# Phase diagram and valley anisotropies of ν = 0 graphene

## Model

Neutral monolayer graphene on hBN fills two of the four spin–valley states of each orbital in the zeroth Landau level, where the valleys $K,K'$ coincide with the two sublattices. Pauli matrices $\tau_\alpha$ act on valley and $\sigma_\alpha$ on spin; the field favours $\sigma_z=+1$.

The premises are zero temperature, no Landau-level mixing, and uniform Hartree–Fock states, given by one rank-two projector $P$ for all orbitals. The SU(4)-symmetric Coulomb energy is then a constant and is dropped. We assume a $g$-factor of 2, no sublattice splitting by the substrate, and a contact interaction $2\pi\ell^2\delta(\mathbf r-\mathbf r')\sum_\alpha u_\alpha\tau_\alpha\otimes\tau_\alpha$, with $\ell^2=\hbar/eB_\perp$ and $u_x=u_y=u_\perp$. The couplings are constant at fixed perpendicular field $B_\perp$; the total field $B$ enters through $\epsilon_Z=\mu_BB>0$. The energy per flux quantum is

$$E=\tfrac12\sum_\alpha u_\alpha\left[(\operatorname{tr}\tau_\alpha P)^2-\operatorname{tr}(\tau_\alpha P\tau_\alpha P)\right]-2\epsilon_Zm,\tag{1}$$

where $m=\tfrac12\operatorname{tr}\sigma_zP$ is the spin polarisation.

## Phase diagram

| Phase | $E$ | $m$ | Region |
|---|---|---|---|
| Charge-density wave (CDW) | $u_z$ | 0 | $u_z<u_\perp$, $u_z+u_\perp<-\epsilon_Z$ |
| Kekulé (KD) | $u_\perp$ | 0 | $u_\perp<-\epsilon_Z/2$, $u_z>u_\perp$, $u_z+u_\perp<\epsilon_Z^2/(2u_\perp)$ |
| Ferromagnet (F) | $-u_z-2u_\perp-2\epsilon_Z$ | 1 | $u_\perp>-\epsilon_Z/2$, $u_z+u_\perp>-\epsilon_Z$ |
| Canted antiferromagnet (CAF) | $-u_z-\epsilon_Z^2/(2\lvert u_\perp\rvert)$ | $\epsilon_Z/(2\lvert u_\perp\rvert)$ | $u_\perp<-\epsilon_Z/2$, $u_z+u_\perp>\epsilon_Z^2/(2u_\perp)$ |

The four regions meet at $u_z=u_\perp=-\epsilon_Z/2$. For $\epsilon_Z\to0$ and $u_z=-u_\perp$ the energy has SO(5) symmetry. The uniform spin-flip modes of F have energies $2\epsilon_Z$,

$$\Delta_0=2\epsilon_Z+4u_\perp,\qquad \Delta_1=2(\epsilon_Z+u_z+u_\perp),\tag{2}$$

the last belonging to two intervalley modes.

## Inverse problem

A sample is tilted at fixed $B_\perp$ = 1.4 T. The following data are made for the exercise.

| $B$ (T) | 5 | 10 | 15 | 20 | 35 |
|---|---|---|---|---|---|
| $m$ | 0.21 | 0.37 | 0.59 | 0.75 | 1.00 |

At $B_5$ = 35 T the intervalley mode lies at $\Delta_1$ = 5.1 meV. The errors are independent, with standard deviations $s_m$ = 0.02 and $s_\Delta$ = 0.1 meV; the fields are taken as error-free. Find the couplings and the sequence of phases.

**Answer.** Within the model,

- $u_\perp$ = -0.759 ± 0.015 meV,
- $u_z$ = 1.28 ± 0.05 meV.

The sample is a CAF from zero tilt up to $B_c$ = 26.2 ± 0.5 T, where it turns continuously into F.

The spin polarisation $m$ is plotted against the total field $B$ at fixed $B_\perp$ = 1.4 T, with the five data points and the model curve for $u_\perp$ = -0.759 meV. In the CAF it rises linearly, $m=\mu_BB/(2|u_\perp|)$, so the slope through the first four points fixes $u_\perp$. The line reaches $m=1$ at the kink $B_c$, and the fifth point lies on the saturated plateau of F.

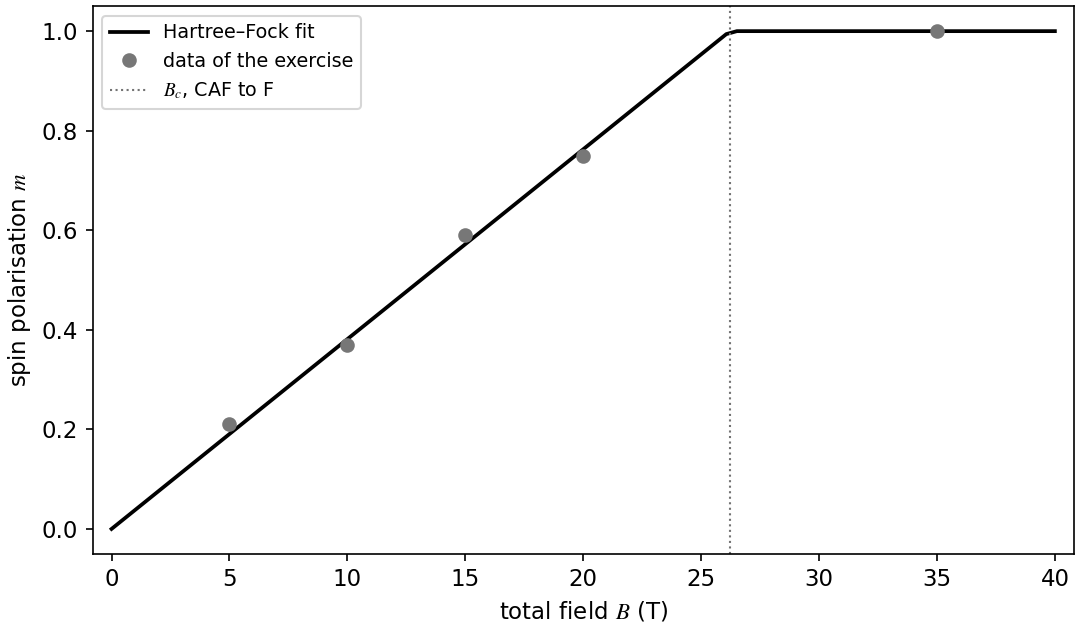

## Proof of the phase diagram

**Energies.** Filling both spins of $K$ (CDW) gives $E=u_z$ in (1). Filling both spins of $(K+e^{i\varphi}K')/\sqrt2$ (KD) gives $u_\perp$. One electron per valley, with spins at polar angle $\theta$ and opposite azimuths, gives $m=\cos\theta$ and

$$E(\theta)=-u_z-2u_\perp\cos^2\theta-2\epsilon_Z\cos\theta.$$

The minimum lies at $\cos\theta=\epsilon_Z/(2|u_\perp|)$ if $u_\perp<-\epsilon_Z/2$ (CAF), and otherwise at $\theta=0$ (F).

**No determinant lies lower.** Equation (1) equals $\langle\psi|h|\psi\rangle$, where $\psi$ is the determinant of the two filled spinors and

$$h=\sum_\alpha u_\alpha\tau_\alpha\otimes\tau_\alpha-\epsilon_Z(\sigma_z\otimes1+1\otimes\sigma_z).$$

The six antisymmetric eigenstates, labelled by their amplitudes in $\psi$, are:

- the spin triplet $S_j$ ($j=0,\pm1$), a valley singlet, at $-u_z-2u_\perp-2j\epsilon_Z$;
- the valley triplet, a spin singlet, with $V_\pm$ at $u_z$ and $V_0$ at $2u_\perp-u_z$.

For a single determinant the Pfaffian of the antisymmetric amplitude matrix vanishes. With Condon–Shortley phases this reads

$$2S_+S_--S_0^2=2V_+V_--V_0^2.\tag{3}$$

Put $w=\sum_j|S_j|^2$, $n=|V_+|^2+|V_-|^2$, $v=|V_0|^2$ and $t=v-n$. Then $w+n+v=1$, $m=|S_+|^2-|S_-|^2$ and

$$E=-(u_z+2u_\perp)w+u_zn+(2u_\perp-u_z)v-2\epsilon_Zm.$$

If $t\le0$, the inequality $m\le w$ gives

$$E\ge wE_{\rm F}+2vE_{\rm KD}+(n-v)E_{\rm CDW}.$$

If $t>0$, the triangle inequality applied to (3) gives $t\le2|S_+S_-|+|S_0|^2$, hence $m^2+t^2\le w^2$. With $\cos\theta=\sqrt{(w-t)/(w+t)}$,

$$E\ge2nE_{\rm KD}+(w+t)E(\theta).$$

In both bounds the weights are non-negative and sum to one, so the minimum is one of the four states. Comparing their energies gives the regions.

**Symmetry.** At $\epsilon_Z=0$ and $u_z=-u_\perp$, five levels equal $u_z$ and $V_0$ lies at $-3u_z$. Thus $h$ restricted to the six antisymmetric states, and with it the energy (1), is invariant under the subgroup of SU(4) that preserves the nondegenerate antisymmetric form $V_0$. This is $\mathrm{Sp}(4)\cong\mathrm{Spin}(5)$, which rotates the five states as an SO(5) vector.

**Modes.** Uniform time-dependent Hartree–Fock motion has the Lagrangian $\langle\psi|i\hbar\,\partial/\partial t'-h|\psi\rangle$, with $t'$ the time. F is the eigenstate $S_+$. Near it, (3) makes $S_-$ second order and leaves $S_0,V_0,V_\pm$ free. Their levels minus $E_{\rm F}$ are $2\epsilon_Z$, $\Delta_0$ and $\Delta_1$.

## Inference and propagation of errors

The first four points have $0<m<1$, which identifies the CAF; the saturated fifth identifies F. In the CAF, $m=kB$ with $k=\mu_B/(2|u_\perp|)$. Least squares over the four points gives

$$k=\frac{\sum_iB_im_i}{\sum_iB_i^2},\qquad s_k=\frac{s_m}{\sqrt{\sum_iB_i^2}},$$

because each $m_i$ enters linearly with weight $B_i/\sum_jB_j^2$. The result is $k$ = 0.0381 ± 0.0007 T⁻¹, with $\chi^2$ = 2.5 for three degrees of freedom. Together with (2),

$$B_c=\frac1k,\qquad u_\perp=-\frac{\mu_B}{2k},\qquad u_z=\frac{\Delta_1}{2}-\mu_BB_5-u_\perp.$$

To first order, $\delta B_c=-B_c\,\delta k/k$, $\delta u_\perp=|u_\perp|\,\delta k/k$ and $\delta u_z=\delta\Delta_1/2-\delta u_\perp$. Since $\delta k$ and $\delta\Delta_1$ are independent,

$$\frac{s_\perp}{|u_\perp|}=\frac{s_{B_c}}{B_c}=\frac{s_k}{k},\qquad s_z^2=\frac{s_\Delta^2}{4}+s_\perp^2,\qquad\operatorname{cov}(u_z,u_\perp)=-s_\perp^2.$$

The correlation coefficient is $-s_\perp/s_z$ = −0.28.

The polarisation errors cancel in the offset from the SO(5) line, $u_z+u_\perp$ = 0.52 ± 0.05 meV, whose uncertainty is $s_\Delta/2$. This offset is positive by 10 standard deviations, which excludes KD and CDW at every tilt.

Equation (2) then predicts $\Delta_0=2\mu_B(B-B_c)$ in F. This mode softens to zero at $B_c$ and lies at 1.02 ± 0.06 meV at 35 T, with uncertainty $4s_\perp$.